# Consistent histories: records when the state is not pure

## The result

A history $a=(a_1,\dots,a_n)$ selects one Heisenberg projector at each time $t_1<\dots<t_n$. The projectors at each time are mutually orthogonal and sum to 1. For a state $\rho$ define

$$C_a=P_{a_n}(t_n)\cdots P_{a_1}(t_1),\qquad D(a,b)=\operatorname{Tr}(C_a\rho\,C_b^\dagger),\qquad p(a)=D(a,a).$$

**Sum rules.** Assign the class operator $C_a+C_b$ to "$a$ or $b$". Since $D(b,a)=D(a,b)^*$,

$$p(a\text{ or }b)=p(a)+p(b)+2\operatorname{Re}D(a,b).\tag{1}$$

The sum rules for all such unions hold if and only if $\operatorname{Re}D(a,b)=0$ for all $a\ne b$.

**Composition.** For independent systems (product state, product class operators) $D$ factorizes. If $D(a,b)=iy$ with $y$ real, two copies have $D(aa,bb)=-y^2$, and their sum rule forces $y=0$. Stability under composition therefore requires $D(a,b)=0$ for $a\neq b$.

**Records.** These are mutually orthogonal projectors $R_a$ with $R_aC_b\,\rho=\delta_{ab}\,C_b\,\rho$, so that reading them identifies the history without error. For $\rho=|\psi\rangle\langle\psi|$, the branch vectors $\psi_a=C_a\psi$ give $D(a,b)=\langle\psi_b|\psi_a\rangle$. If $D$ is diagonal, the projectors onto the branch vectors are records. Conversely, records put the branch vectors into orthogonal subspaces, so $D$ is diagonal.

## Where purity enters

Purity is used in the last step, which represents each history by a single vector. Drop it and write $\rho=\sum_k r_k|k\rangle\langle k|$, with orthonormal $|k\rangle$ and $r_k>0$. History $a$ now occupies the subspace spanned by all the $C_a|k\rangle$. Records exist if and only if these subspaces are mutually orthogonal:

$$\langle k|C_b^\dagger C_a|l\rangle=0\quad\text{for all }k,l\text{ and }a\ne b.\tag{2}$$

Compare

$$D(a,b)=\sum_k r_k\,\langle k|C_b^\dagger C_a|k\rangle.\tag{3}$$

Records still imply a diagonal $D$. But (3) contains no element with $k\ne l$, so a diagonal $D$ leaves part of (2) untested.

## The error of the best record

Take two histories and put $\rho_a=C_a\rho\,C_a^\dagger$, $\rho_b=C_b\rho\,C_b^\dagger$ and $\Delta=\rho_a-\rho_b$. Read a projector $R$ as "$a$" and $1-R$ as "$b$". The weight of wrong readings is

$$\operatorname{Tr}[(1-R)\rho_a]+\operatorname{Tr}(R\rho_b)=p(a)-\operatorname{Tr}(R\Delta).$$

It is least when $R$ projects onto the positive eigenspace of $\Delta$. Let $\|\Delta\|_1$ be the sum of the moduli of the eigenvalues. The positive eigenvalues sum to $\tfrac12[\|\Delta\|_1+p(a)-p(b)]$, so the least weight $E$ and the error probability $\eta$ within the pair are

$$E=\tfrac12\big[p(a)+p(b)-\|\Delta\|_1\big],\qquad \eta=\frac{E}{p(a)+p(b)}.\tag{4}$$

$E=0$ means $R\rho_a=\rho_a$ and $R\rho_b=0$, which is a record for the pair.

On a plane containing vectors $\xi$ and $\zeta$, the operator $|\xi\rangle\langle\xi|-|\zeta\rangle\langle\zeta|$ has trace $\|\xi\|^2-\|\zeta\|^2$ and determinant $|\langle\zeta|\xi\rangle|^2-\|\xi\|^2\|\zeta\|^2\le0$. Hence

$$\big\||\xi\rangle\langle\xi|-|\zeta\rangle\langle\zeta|\big\|_1=\sqrt{(\|\xi\|^2+\|\zeta\|^2)^2-4|\langle\zeta|\xi\rangle|^2}.\tag{5}$$

## First correction

Admix a state $\chi$ orthogonal to $\psi$, with branch vectors $\chi_a=C_a\chi$:

$$\rho=(1-\epsilon)|\psi\rangle\langle\psi|+\epsilon|\chi\rangle\langle\chi|.$$

Assume $\langle\psi_b|\psi_a\rangle=\langle\chi_b|\chi_a\rangle=0$. Each component then has records of its own, and $D(a,b)=0$ for every $\epsilon$. Assume also that $\psi_a$ and $\psi_b$ are nonzero, and let $\epsilon\to0$ at fixed branch vectors.

Write $\Delta=(1-\epsilon)A+\epsilon B$, where

$$A=|\psi_a\rangle\langle\psi_a|-|\psi_b\rangle\langle\psi_b|,\qquad B=|\chi_a\rangle\langle\chi_a|-|\chi_b\rangle\langle\chi_b|.$$

Let $u_a,u_b$ be the unit vectors along $\psi_a,\psi_b$. They are eigenvectors of $A$ with eigenvalues $\|\psi_a\|^2$ and $-\|\psi_b\|^2$. The projector onto the kernel of $A$ is $Q=1-|u_a\rangle\langle u_a|-|u_b\rangle\langle u_b|$.

By first-order perturbation theory, the two nonzero eigenvalues shift by the expectation values of $\epsilon B$ and keep their signs. The zero eigenvalues become those of $\epsilon\,QBQ$. Thus

$$\|\Delta\|_1=(1-\epsilon)\big(\|\psi_a\|^2+\|\psi_b\|^2\big)+\epsilon\big[\langle u_a|B|u_a\rangle-\langle u_b|B|u_b\rangle+\|QBQ\|_1\big]+O(\epsilon^2).$$

In $p(a)+p(b)$ insert $\|\chi_c\|^2=|\langle u_a|\chi_c\rangle|^2+|\langle u_b|\chi_c\rangle|^2+\|Q\chi_c\|^2$ for $c=a,b$. Apply (5) to $QBQ$. Then (4) gives

$$\boxed{E=\epsilon\Big[|\langle u_b|\chi_a\rangle|^2+|\langle u_a|\chi_b\rangle|^2+\tfrac12\big(N-\sqrt{N^2-4|g|^2}\big)\Big]+O(\epsilon^2)}\tag{6}$$

with $N=\|Q\chi_a\|^2+\|Q\chi_b\|^2$ and

$$g=\langle\chi_b|Q|\chi_a\rangle=-\langle\chi_b|u_a\rangle\langle u_a|\chi_a\rangle-\langle\chi_b|u_b\rangle\langle u_b|\chi_a\rangle.$$

The overlaps in the first two terms of (6) are, up to normalization, the $k\ne l$ elements of (2). The third term is non-negative and vanishes when both overlaps do. So either records exist for every $\epsilon$, or the error starts linearly in $\epsilon$.

## Electron biprism

**Model.** Electrons of wavelength $\lambda$ enter in an equal superposition of paths 1 and 2, on either side of the filament. The two waves reach the observation plane at angles $\pm\theta$ to the beam axis $z$. There we take them to be $e^{\pm i\pi x/\Lambda}/\sqrt L$, with fringe period $\Lambda=\lambda/(2\sin\theta)$. The window $L$ holds a whole number of periods, so the waves are orthonormal.

The spin state is $(1-\epsilon)|{\uparrow}\rangle\langle{\uparrow}|+\epsilon|{\downarrow}\rangle\langle{\downarrow}|$ along $z$, with $0\le\epsilon\le\tfrac12$ and polarization $1-2\epsilon$. An assumed ideal rotator on path 2 turns the spin by $\pi$ about $y$, applying $-i\sigma_y$, and leaves the orbital state unchanged.

A history is a path followed by a pixel of width $w$. Histories ending in different pixels satisfy (2), because their final projectors are orthogonal. It remains to treat the two paths into one pixel, centered at $x_0$. Any projector on the orbital and spin state is allowed as $R$.

**Branches.** Write them at the detection time; this common unitary changes neither $D$ nor $\eta$. With $p=w/2L$, and $f_{1,2}=e^{\pm i\pi x/\Lambda}/\sqrt w$ inside the pixel and zero outside,

$$\psi_1=\sqrt p\,f_1|{\uparrow}\rangle,\quad \psi_2=\sqrt p\,f_2|{\downarrow}\rangle,\quad \chi_1=\sqrt p\,f_1|{\downarrow}\rangle,\quad \chi_2=-\sqrt p\,f_2|{\uparrow}\rangle.$$

Integration over the pixel gives

$$\langle f_2|f_1\rangle=s\,e^{2\pi ix_0/\Lambda},\qquad s=\frac{\sin(\pi w/\Lambda)}{\pi w/\Lambda}.$$

Without the rotator, (1) gives $2p[1+s\cos(2\pi x_0/\Lambda)]$: fringes of visibility $|s|$. With it, the two branches of each component have opposite spins. Then $D(1,2)=0$ and the fringes vanish for every $\epsilon$.

**Correction.** Each of the first two terms of (6) equals $ps^2$. The spin factors make $g=0$. Dividing by $2p$,

$$\eta=\epsilon s^2+O(\epsilon^2).\tag{7}$$

**All orders.** $\Delta$ is block diagonal in spin. Its spin-up block is $p\,[(1-\epsilon)|f_1\rangle\langle f_1|-\epsilon|f_2\rangle\langle f_2|]$, and the spin-down block has $\epsilon$ and $1-\epsilon$ exchanged. Applying (5) to each block,

$$\eta=\tfrac12\Big[1-\sqrt{1-4\epsilon(1-\epsilon)s^2}\Big]=\epsilon s^2-\epsilon^2s^2(1-s^2)+O(\epsilon^3).\tag{8}$$

## Size of the correction

At kinetic energy $T=$ 50 keV, the wavelength $\lambda=hc/\sqrt{T(T+2m_ec^2)}$ is 5.36 pm. Assume $\theta=$ 2 × 10⁻⁵ rad and $w=$ 30 nm. Then $\Lambda=$ 134 nm and $s=$ 0.919. For four assumed values of $\epsilon$ the model gives:

| $\epsilon$ | Polarization | $D(1,2)$ | $\eta$, first order (7) | $\eta$, closed form (8) |
|---|---|---|---|---|
| 0.01 | 0.98 | 0 | 0.00845 | 0.00844 |
| 0.1 | 0.80 | 0 | 0.0845 | 0.0830 |
| 0.3 | 0.40 | 0 | 0.254 | 0.231 |
| 0.5 | 0 | 0 | 0.423 | 0.303 |

At $\epsilon=$ 0.1 the sum rules hold and are stable under composition, yet the best record names the wrong path for 8.30 % of the electrons in the pixel. The first-order value exceeds the closed form by a relative 1.9 %.

Without the rotator, $\Delta$ is $p\,(|f_1\rangle\langle f_1|-|f_2\rangle\langle f_2|)$ times the spin state, and (5) gives $\eta=\tfrac12[1-\sqrt{1-s^2}]=$ 0.303. This equals (8) at $\epsilon=\tfrac12$. For an unpolarized beam the rotator therefore removes fringes of visibility 0.919 and leaves the error of the best path reading unchanged.

The closed form (8) is compared with the first-order result (7) in the figure, from a pure spin state to an unpolarized beam at fixed $s=$ 0.919. The two agree at small $\epsilon$; the closed form then bends below the straight line and levels off at $\epsilon=\tfrac12$, where it reaches the value without the rotator, 0.303. With the rotator $D(1,2)=0$ over the whole range, yet the path can be read without error only at $\epsilon=0$.

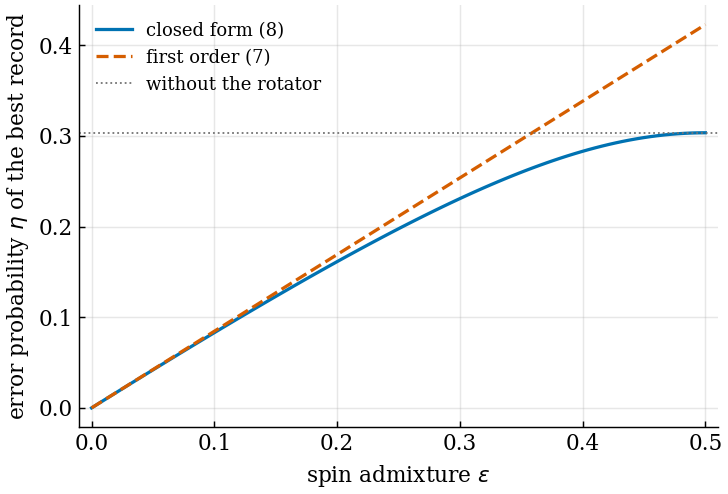

